# Integrated intensity of a rod: Lorentz, rod-interception and area factors

A crystal with a flat surface is periodic in two directions, and its scattering is concentrated on rods in reciprocal space that run along the surface normal. The integrated intensity of a rod is the squared structure factor $|F|^2$ multiplied by factors that depend on how the rod is cut. We derive these factors for two measurements:

- In the **stationary mode** the sample is at rest and an open detector collects the whole spot of one rod. The result is a count rate $I$.
- In the **rocking scan** the sample turns about its normal and carries a piece of the rod through the diffraction condition. The result is a number of counts $N$.

## 1. Premises

1. **Beam.** The incident X-rays are monochromatic, parallel and linearly polarised, with wavelength $\lambda$ and wavenumber $k=2\pi/\lambda$. The flux density $\Phi_0$ is the number of photons per unit time and per unit area *perpendicular to the beam*. It is uniform over the beam.
2. **Scattering.** Each photon is scattered once and elastically (the kinematic approximation). Refraction is left out. Attenuation enters as a damping factor that makes the sum over depth converge.
3. **Surface.** The surface is flat, with a two-dimensional unit cell of area $A_u$. It consists of equally oriented, ordered patches. Each patch is many cells wide in both directions but small compared with the beam and the slits. Amplitudes add within a patch, intensities add between patches, and the detector is in the far field of each patch.
4. **Sharp rods.** The structure factor and the geometric factors are taken as constant across the width of a rod.
5. **Detector.** Every photon that enters the detector is counted. The detector receives one rod at a time and no background.

The symbol $A$ denotes the active area, which is the part of the surface that is both illuminated and seen by the detector. It is measured in the surface plane.

## 2. The z-axis geometry

Let $z$ be the outward surface normal and let $y$ point along the projection of the incident beam on the surface. The axis $x$ completes a right-handed frame. This laboratory frame stays fixed when the sample turns. Four angles describe the experiment:

- $\beta_{\rm in}$ is the angle between the incident beam and the surface. It is constant during a scan.
- $\gamma$ is the angle between the scattered beam and the surface. In this geometry the detector angle $\gamma$ is therefore the exit angle, $\gamma=\beta_{\rm out}$.
- $\delta$ is the angle between the projections of the two beams on the surface, counted from $y$ towards $x$.
- $\omega$ is the rotation of the sample about $z$, counterclockwise as seen from above.

Angles in formulas are in radians. We take $0<\beta_{\rm in}<\pi/2$ and $0<\gamma<\pi/2$, and for rocking scans and slits also $0<\delta<\pi$. The wavevectors are

$$\mathbf k_{\rm in}=k\,(0,\ \cos\beta_{\rm in},\ -\sin\beta_{\rm in}),\qquad \mathbf k_{\rm out}=k\,(\cos\gamma\sin\delta,\ \cos\gamma\cos\delta,\ \sin\gamma).$$

The scattering vector $\mathbf Q=\mathbf k_{\rm out}-\mathbf k_{\rm in}$ has the components

$$Q_x=k\cos\gamma\sin\delta,\qquad Q_y=k(\cos\gamma\cos\delta-\cos\beta_{\rm in}),\qquad Q_z=k(\sin\gamma+\sin\beta_{\rm in}). \tag{1}$$

As $\gamma$ and $\delta$ vary, $\mathbf Q$ moves on the Ewald sphere. Since $\gamma$ is a latitude and $\delta$ a longitude, the element of solid angle is

$$d\Omega=\cos\gamma\,d\gamma\,d\delta. \tag{2}$$

In axes that turn with the crystal, the in-plane part of $\mathbf Q$ is the vector $\mathbf q$ with components

$$q_1=Q_x\cos\omega+Q_y\sin\omega,\qquad q_2=-Q_x\sin\omega+Q_y\cos\omega. \tag{3}$$

The normal component is the same in both frames. We write it as $Q_z=2\pi l/d$, where $d$ is the chosen cell length along the normal and $l$ is a continuous index.

## 3. The cross-section of one rod

A free electron has the Thomson cross-section $r_e^2P$ per unit solid angle. Here $r_e=e^2/(4\pi\varepsilon_0m_ec^2)$ is the classical electron radius, and $P=1-(\hat{\mathbf e}\cdot\mathbf k_{\rm out}/k)^2$ is the polarisation factor for the incident polarisation $\hat{\mathbf e}$. For polarisation parallel to the surface, $\hat{\mathbf e}=\hat{\mathbf x}$, this is

$$P=1-\cos^2\gamma\,\sin^2\delta. \tag{4}$$

Divide a patch into identical columns, one below each surface cell. The structure factor of a column is

$$F(\mathbf Q)=\sum_j f_j\,e^{i\mathbf Q\cdot\mathbf r_j},$$

where the sum runs over the atoms of the column at all depths. The atomic amplitudes $f_j$ are in units of the amplitude of one electron and include the damping with depth, so $F$ is a pure number. For a patch of $M$ columns at the lattice vectors $\mathbf R$, the cross-section is $r_e^2P|F|^2S$, with the lattice sum

$$S(\mathbf q)=\Big|\sum_{\mathbf R}e^{i\mathbf q\cdot\mathbf R}\Big|^2=\sum_{\mathbf R}M(\mathbf R)\,e^{i\mathbf q\cdot\mathbf R}.$$

The second form follows from multiplying out the square and collecting equal differences of lattice vectors. Its sum runs over the whole lattice, $M(\mathbf R)$ is the number of ordered pairs of cells in the patch separated by $\mathbf R$, and $M(\mathbf 0)=M$.

Integrate $S$ over one cell of the reciprocal lattice, whose area is $(2\pi)^2/A_u$. Every term with $\mathbf R\neq\mathbf 0$ runs through whole periods and gives zero, so

$$\int_{\rm cell}S\,d^2q=\frac{(2\pi)^2}{A_u}\,M. \tag{5}$$

The integral depends on the number of cells and is independent of the shape of the patch. As the patch grows in both directions, $M(\mathbf R)/M\to1$ for each fixed $\mathbf R$. The Poisson summation formula then gives

$$\frac SM\to\sum_{\mathbf R}e^{i\mathbf q\cdot\mathbf R}=\frac{(2\pi)^2}{A_u}\sum_{\mathbf G}\delta^{(2)}(\mathbf q-\mathbf G),$$

where $\mathbf G$ runs over the two-dimensional reciprocal lattice and $\delta^{(2)}$ is the two-dimensional Dirac function. The weight (5) thus gathers on the lines $\mathbf q=\mathbf G$, along which $Q_z$ is free. These lines are the rods.

Adding the intensities of all patches in the active area replaces $M$ by $A/A_u$. The cross-section of the rod $\mathbf G$ is

$$\frac{d\sigma}{d\Omega}=r_e^2\,P\,|F|^2\,\frac{(2\pi)^2A}{A_u^2}\,\delta^{(2)}(\mathbf q-\mathbf G). \tag{6}$$

One power of $A_u$ counts the cells, and the other comes from the area of the reciprocal cell.

The angles at which a point of the rod diffracts follow from (1). The normal component fixes $\gamma$, and the condition $Q_x^2+Q_y^2=G^2$ fixes $\delta$:

$$\sin\gamma=\frac{\lambda l}{d}-\sin\beta_{\rm in},\qquad \cos\delta=\frac{\cos^2\gamma+\cos^2\beta_{\rm in}-G^2/k^2}{2\cos\gamma\cos\beta_{\rm in}}. \tag{7}$$

For $G\neq0$, choose the zero of $\omega$ so that $\mathbf G$ lies along $x$ at $\omega=0$. The sample angle is then fixed by

$$Q_x=G\cos\omega,\qquad Q_y=G\sin\omega. \tag{8}$$

Equation (7) has two solutions, $\pm\delta$. Our convention selects the positive one, and $N$ refers to this single passage through the diffraction condition.

## 4. Stationary mode

The sample is at rest, and the detector accepts all directions into which the rod scatters. The count rate is

$$I=\Phi_0\int\frac{d\sigma}{d\Omega}\,d\Omega.$$

The Dirac function in (6) is a function of $\mathbf q$, so we change variables from $(\gamma,\delta)$ to $\mathbf q$. At fixed $\omega$, equation (3) is a rotation and preserves area, which gives $d^2q=dQ_x\,dQ_y$. From (1),

$$\frac{\partial(Q_x,Q_y)}{\partial(\gamma,\delta)}=\begin{vmatrix}-k\sin\gamma\sin\delta&k\cos\gamma\cos\delta\\-k\sin\gamma\cos\delta&-k\cos\gamma\sin\delta\end{vmatrix}=k^2\sin\gamma\cos\gamma.$$

Together with (2), this gives

$$d^2q=k^2\sin\gamma\,d\Omega. \tag{9}$$

The right side is the element $k^2d\Omega$ of the Ewald sphere projected on the surface plane. The projection of the upper hemisphere is one-to-one, so a rod that meets this hemisphere does so at one point, and the Dirac function integrates to one. With $(2\pi)^2/k^2=\lambda^2$ and $\gamma=\beta_{\rm out}$,

$$\boxed{I=\frac{\Phi_0\,r_e^2\,\lambda^2\,A\,P\,|F|^2}{A_u^2\,\sin\beta_{\rm out}}} \tag{10}$$

The factor $1/\sin\beta_{\rm out}$ is the Lorentz factor of the stationary mode. The rod meets the sphere at the angle $\beta_{\rm out}$ to its tangent plane, so the cut is larger than the cross-section of the rod by this factor. The derivation put no condition on $\delta$, and (10) includes the specular rod $G=0$.

The same geometry gives premise 4 a quantitative form. The in-plane length of $\mathbf k_{\rm out}$ is $k\cos\gamma$, so a rod of small width $\Delta q$ spreads the spot over a range $\Delta q/(k\sin\gamma)$ of exit angles. By (1), this corresponds to a range $\Delta q\cot\gamma$ of $Q_z$. Equation (10) therefore assumes that $|F|^2$ is constant over that length of rod. It also assumes that the relative change of $\sin\gamma$ across the spot is small, which means $\Delta q\cos\gamma\ll k\sin^2\gamma$.

## 5. Rocking scan

The sample now turns at a constant rate $\dot\omega>0$. The detector accepts exit angles in a window from $\gamma_1$ to $\gamma_2$. For each $\gamma$ in this window, the scan range in $\omega$ and the acceptance in $\delta$ are taken wide enough to contain the whole cross-section of the rod. Since $dt=d\omega/\dot\omega$, the number of counts is

$$N=\frac{\Phi_0}{\dot\omega}\int d\omega\int\frac{d\sigma}{d\Omega}\,d\Omega. \tag{11}$$

### The Lorentz factor

The three angles $(\omega,\delta,\gamma)$ sweep out a volume in the reciprocal space of the crystal, with coordinates $(q_1,q_2,Q_z)$. By (1), $Q_z$ is independent of $\omega$ and $\delta$. The Jacobian therefore splits into an in-plane determinant and one derivative:

$$\frac{\partial(q_1,q_2,Q_z)}{\partial(\omega,\delta,\gamma)}=\frac{\partial(q_1,q_2)}{\partial(\omega,\delta)}\;\frac{dQ_z}{d\gamma},\qquad \frac{dQ_z}{d\gamma}=k\cos\gamma.$$

A rotation of axes leaves the in-plane determinant unchanged, so we may express both derivatives of $\mathbf q$ in laboratory axes. Equation (3) gives $(Q_y,-Q_x)$ for the derivative with respect to $\omega$. Equation (1) gives $k\cos\gamma\,(\cos\delta,-\sin\delta)$ for the derivative with respect to $\delta$. Hence

$$\frac{\partial(q_1,q_2)}{\partial(\omega,\delta)}=k\cos\gamma\,(Q_x\cos\delta-Q_y\sin\delta)=k^2\cos\gamma\cos\beta_{\rm in}\sin\delta.$$

In the last step the two terms $k\cos\gamma\sin\delta\cos\delta$ cancel, leaving $Q_x\cos\delta-Q_y\sin\delta=k\cos\beta_{\rm in}\sin\delta$. The volume element is

$$d^2q\,dQ_z=k^3\cos\beta_{\rm in}\cos^2\gamma\,\sin\delta\;d\omega\,d\delta\,d\gamma.$$

By (2), one factor $\cos\gamma$ belongs to $d\Omega$. We define the Lorentz factor $L$ by $d\omega\,d\Omega=L\,d^2q\,dQ_z/k^3$ and obtain

$$\boxed{L=\frac{1}{\sin\delta\,\cos\beta_{\rm in}\,\cos\gamma}} \tag{12}$$

This factor measures how slowly a point of reciprocal space crosses the Ewald sphere. A point fixed to the crystal moves with the velocity $\dot\omega\,(-Q_y,Q_x,0)$. Its component along the normal of the sphere, $\mathbf k_{\rm out}/k$, is $\dot\omega\cos\gamma\,(Q_x\cos\delta-Q_y\sin\delta)=\dot\omega k/L$. The specular rod lies on the rotation axis and does not move, so the rocking formulas require $G\neq0$.

Insert (6) into (11) and change variables with (12). The integral over $\mathbf q$ removes the Dirac function and leaves an integral along the rod:

$$N=\frac{\Phi_0\,r_e^2\,\lambda^2}{\dot\omega\,A_u^2}\int A\,P\,L\,|F|^2\,\frac{dQ_z}{k}. \tag{13}$$

### The rod-interception factor

The limits of (13) are set by the detector window. Let the window have its centre at $\gamma$ and the width $\Delta\gamma=\gamma_2-\gamma_1$. By (1), it intercepts a length of rod

$$\Delta Q_z=k(\sin\gamma_2-\sin\gamma_1)=2k\cos\gamma\,\sin\frac{\Delta\gamma}{2}.$$

To first order in $\Delta\gamma$ this is

$$\Delta Q_z=k\,C_{\rm rod}\,\Delta\gamma,\qquad \boxed{C_{\rm rod}=\cos\gamma} \tag{14}$$

The rod-interception factor $C_{\rm rod}$ converts an angular acceptance into a length of rod. We call the window narrow if (14) applies and the integrand of (13) can be replaced by its value at the centre. For a narrow window,

$$\boxed{N=\frac{\Phi_0\,r_e^2\,\lambda^2\,A\,P\,|F|^2}{A_u^2}\;L\,C_{\rm rod}\,\frac{\Delta\gamma}{\dot\omega}} \tag{15}$$

The factors $\cos\gamma$ cancel in the product, which is $L\,C_{\rm rod}=1/(\sin\delta\cos\beta_{\rm in})$.

Now let the detector resolve the exit angle $\gamma$ of each photon. By (7), $\gamma$ fixes $l$, so the counts can be sorted into bins of equal width $\Delta l$. Then $\Delta Q_z/k=\lambda\,\Delta l/d$, and (13) becomes, for a narrow bin,

$$N=\frac{\Phi_0\,r_e^2\,\lambda^3\,A\,P\,L\,|F|^2}{A_u^2\,d}\;\frac{\Delta l}{\dot\omega}. \tag{16}$$

No separate $C_{\rm rod}$ appears here, because $\Delta l$ already specifies a length of rod.

## 6. The area factor

Let the beam have a rectangular cross-section, with width $w_{\rm in}$ along $x$ and height $b$ perpendicular to both $x$ and the beam. It is centred on the point where the rotation axis meets the surface. A surface point $(x,y)$ lies at the height $y\sin\beta_{\rm in}$ above the central ray, so the illuminated region is

$$|x|\le\frac{w_{\rm in}}2,\qquad |y|\le\frac{b}{2\sin\beta_{\rm in}}.$$

We assume that this footprint lies on the sample at every $\omega$.

**Open detector.** With no exit slit the whole footprint is seen, and

$$A_{\rm open}=\frac{w_{\rm in}\,b}{\sin\beta_{\rm in}}. \tag{17}$$

This area is independent of $\delta$.

**Exit slit.** Place a slit of width $w_{\rm out}$ in the scattered beam, centred on the ray from the origin. Its width is measured along the unit vector $(\cos\delta,-\sin\delta,0)$, which is parallel to the surface and perpendicular to $\mathbf k_{\rm out}$. The slit is long enough in the other direction to cut off nothing, and we treat the scattered beam as parallel rays.

A ray that leaves the surface point $(x,y)$ keeps its transverse coordinate $u=x\cos\delta-y\sin\delta$, and it passes the slit if $|u|\le w_{\rm out}/2$. The active region is the overlap of this strip with the illuminated strip $|x|\le w_{\rm in}/2$. In the coordinates $(x,u)$ the overlap is a rectangle of area $w_{\rm in}w_{\rm out}$. Since $dx\,du=\sin\delta\,dx\,dy$, it is a parallelogram on the surface, with area

$$\boxed{A_{\rm slit}=\frac{w_{\rm in}\,w_{\rm out}}{\sin\delta}} \tag{18}$$

The corners follow from $y=(x\cos\delta-u)/\sin\delta$. The parallelogram lies within the footprint, as (18) requires, if

$$\frac{w_{\rm out}+w_{\rm in}|\cos\delta|}{\sin\delta}\le\frac{b}{\sin\beta_{\rm in}}. \tag{19}$$

Under this condition a rocking scan contains $1/\sin\delta$ twice, once from the Lorentz factor and once from the area.

## 7. The two modes agree

During a rotation, a sharp rod produces a spot that moves through the detector window. Integrating the stationary rate (10) over the time of this passage must reproduce (15).

By (1) and (8), $k\cos\gamma\sin\delta=G\cos\omega$ and $k\cos\gamma\cos\delta=k\cos\beta_{\rm in}+G\sin\omega$. Squaring and adding eliminates $\delta$:

$$k^2\cos^2\gamma=k^2\cos^2\beta_{\rm in}+G^2+2kG\cos\beta_{\rm in}\sin\omega. \tag{20}$$

Differentiation gives $-2k^2\sin\gamma\cos\gamma\,d\gamma=2kG\cos\beta_{\rm in}\cos\omega\,d\omega$. Replacing $G\cos\omega$ by $k\cos\gamma\sin\delta$, we find

$$\frac{d\omega}{d\gamma}=-\frac{\sin\gamma}{\sin\delta\,\cos\beta_{\rm in}}.$$

The spot therefore moves towards the surface as $\omega$ increases, and it stays in a narrow window for the time

$$\tau=\frac{\sin\gamma}{\sin\delta\,\cos\beta_{\rm in}}\,\frac{\Delta\gamma}{\dot\omega}. \tag{21}$$

In the product $I\tau$ the factor $\sin\gamma$ cancels the $1/\sin\beta_{\rm out}$ of (10), and what remains is (15). Thus $N=I\tau$, and both modes give $|F|^2$ on the same scale.

With the constant $C_0=\Phi_0r_e^2\lambda^2/A_u^2$, the formulas for reducing data are (10), (15) and (16) solved for $|F|^2$:

$$|F|^2=\frac{I\sin\beta_{\rm out}}{C_0AP}=\frac{N\dot\omega\,\sin\delta\cos\beta_{\rm in}}{C_0AP\,\Delta\gamma}=\frac{N\dot\omega\,d\,\sin\delta\cos\beta_{\rm in}\cos\gamma}{C_0AP\,\lambda\,\Delta l}. \tag{22}$$

The area is (17) for an open detector, and (18) for an exit slit that satisfies (19).

## 8. Illustration: rotation data at 80 keV on a model of Pd(001)

**The model.** We represent Pd(001) by a face-centred cubic lattice that ends abruptly at a (001) plane. It has an assumed cube edge $a$ = 3.9 Å and an assumed atomic amplitude $f$ = 30, taken as independent of $\mathbf Q$. All results below belong to this model.

The surface cell is a square of side $a/\sqrt2$, so $A_u=a^2/2$ = 7.61 Å², and we choose $d=a$. Rods carry the indices $(h_1,h_2)$ of this cell. Each layer is displaced from the one above by $(-\tfrac12,-\tfrac12,-\tfrac12)$ in cell coordinates, which multiplies its amplitude by $e^{-i\theta}$ with $\theta=\pi(h_1+h_2+l)$. With a damping $e^{-\epsilon}$ per layer, the column sum is a geometric series:

$$F=f\sum_{n=0}^\infty e^{-n(\epsilon+i\theta)}=\frac{f}{1-e^{-\epsilon-i\theta}},\qquad |F|^2=\frac{f^2}{1-2e^{-\epsilon}\cos\theta+e^{-2\epsilon}}.$$

Away from the Bragg points, where $\theta$ is a multiple of $2\pi$, we take the limit $\epsilon\to0$:

$$|F|^2=\frac{f^2}{4\sin^2(\theta/2)}. \tag{23}$$

We use the $(1,0)$ rod. It has $G=2\pi\sqrt2/a$ and Bragg points at odd $l$.

**The conditions.** The photon energy of 80 keV gives $\lambda$ = 0.1550 Å. The beam is polarised along $x$ and has the flux density $\Phi_0$ = 10¹³ mm⁻² s⁻¹, the width $w_{\rm in}$ = 0.1 mm and the height $b$ = 0.02 mm. It arrives at $\beta_{\rm in}$ = 0.2° on a disc of diameter 10 mm, centred on the axis. The disc turns at 0.1 degrees per second in front of an open detector that resolves $\gamma$, and the counts are sorted into bins of width $\Delta l$ = 0.05.

The footprint is 5.73 mm long and fits on the disc. Equation (17) gives $A_{\rm open}$ = 0.573 mm², and the common prefactor is $C_0A_{\rm open}$ = 1.89 s⁻¹.

**Angles and factors.** The angles follow from (7) and (8), and the factors from (4), (12) and (14).

| $l$ | $\gamma$ (°) | $\delta$ (°) | $\omega$ (°) | $P$ | $L$ | $C_{\rm rod}$ |
|---|---|---|---|---|---|---|
| 0.5 | 0.94 | 3.221 | -1.74 | 0.9968 | 17.80 | 0.9999 |
| 1.5 | 3.22 | 3.222 | -3.21 | 0.9969 | 17.82 | 0.9984 |
| 2.0 | 4.36 | 3.221 | -4.55 | 0.9969 | 17.85 | 0.9971 |
| 2.5 | 5.50 | 3.217 | -6.30 | 0.9969 | 17.90 | 0.9954 |

**Intensities.** Equation (23) gives the structure factor. Equation (10) gives the rate with the sample stopped at the listed $\omega$, and (16) gives the counts per bin during the rotation.

| $l$ | $\lvert F\rvert^2$ | $I$ (s⁻¹) | $N$ |
|---|---|---|---|
| 0.5 | 450 | 5.17 × 10⁴ | 1.718 × 10⁴ |
| 1.5 | 450 | 1.51 × 10⁴ | 1.720 × 10⁴ |
| 2.0 | 225 | 5580 | 8612 |
| 2.5 | 450 | 8840 | 1.727 × 10⁴ |

The first and last rows have the same $|F|^2$, so their differences are geometric. Between them the stationary rate falls by a factor of 5.85, while the rotation counts change by 0.56 %. The rate follows $1/\sin\gamma$. The counts follow $L$, which by (1) and (8) equals $k/(G\cos\beta_{\rm in}\cos\omega)$, and $\cos\omega$ stays within one per cent of unity in all four rows.

The plot below follows the two geometric factors further along the rod, showing $I/|F|^2\propto P/\sin\gamma$ and $N/|F|^2\propto PL$ at 80 keV and $\beta_{\rm in}$ = 0.2°, for the open detector and a fixed $\Delta l$, each divided by its value at $l$ = 0.5. The stationary factor is largest near grazing exit and falls steadily with $l$. The rocking factor is almost flat over the range of the tables and rises only at larger $l$, where $\cos\omega$ becomes small and the rod crosses the Ewald sphere more slowly.

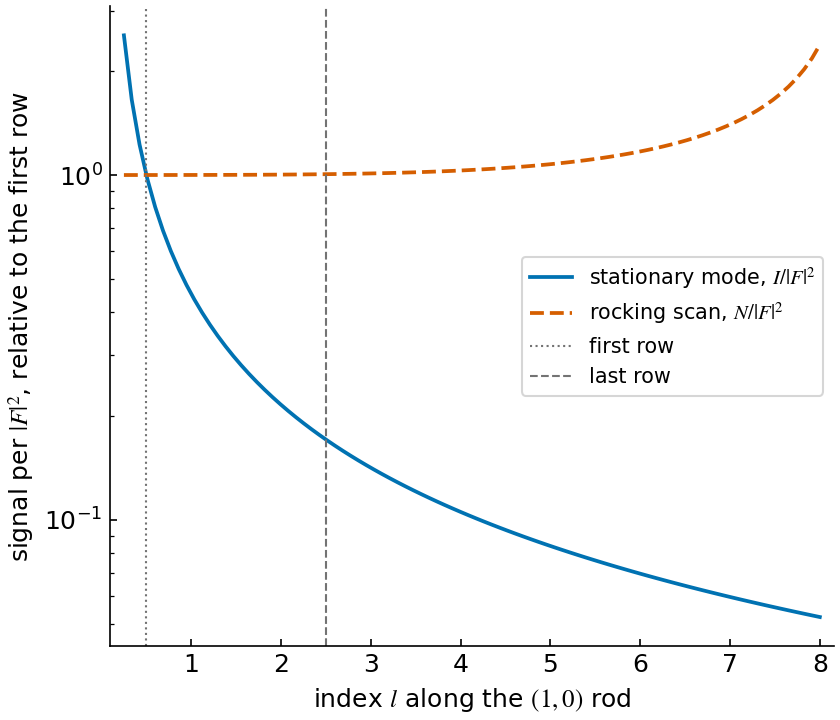

**Recovering the structure factor.** At $l$ = 2.0 the bin spans $\Delta\gamma$ = 0.114°, and by (21) the spot crosses it in $\tau$ = 1.54 s. Integrating the rate (10) over the passage, with $\gamma(\omega)$ from (20) and with $|F|^2$ varying along the rod, gives 8617 counts. The integral (13) gives the same number. Reducing these counts with (22) returns $|F|^2$ = 225.1, compared with the model's 225.0 at the centre of the bin.

**Adding an exit slit.** At the same point, a slit of width $w_{\rm out}$ = 0.15 mm selects a parallelogram that extends over 4.45 mm along the beam. This is shorter than the footprint, so (19) is satisfied. Equation (18) gives $A_{\rm slit}$ = 0.267 mm², and the counts in the bin fall from 8612 to 4013.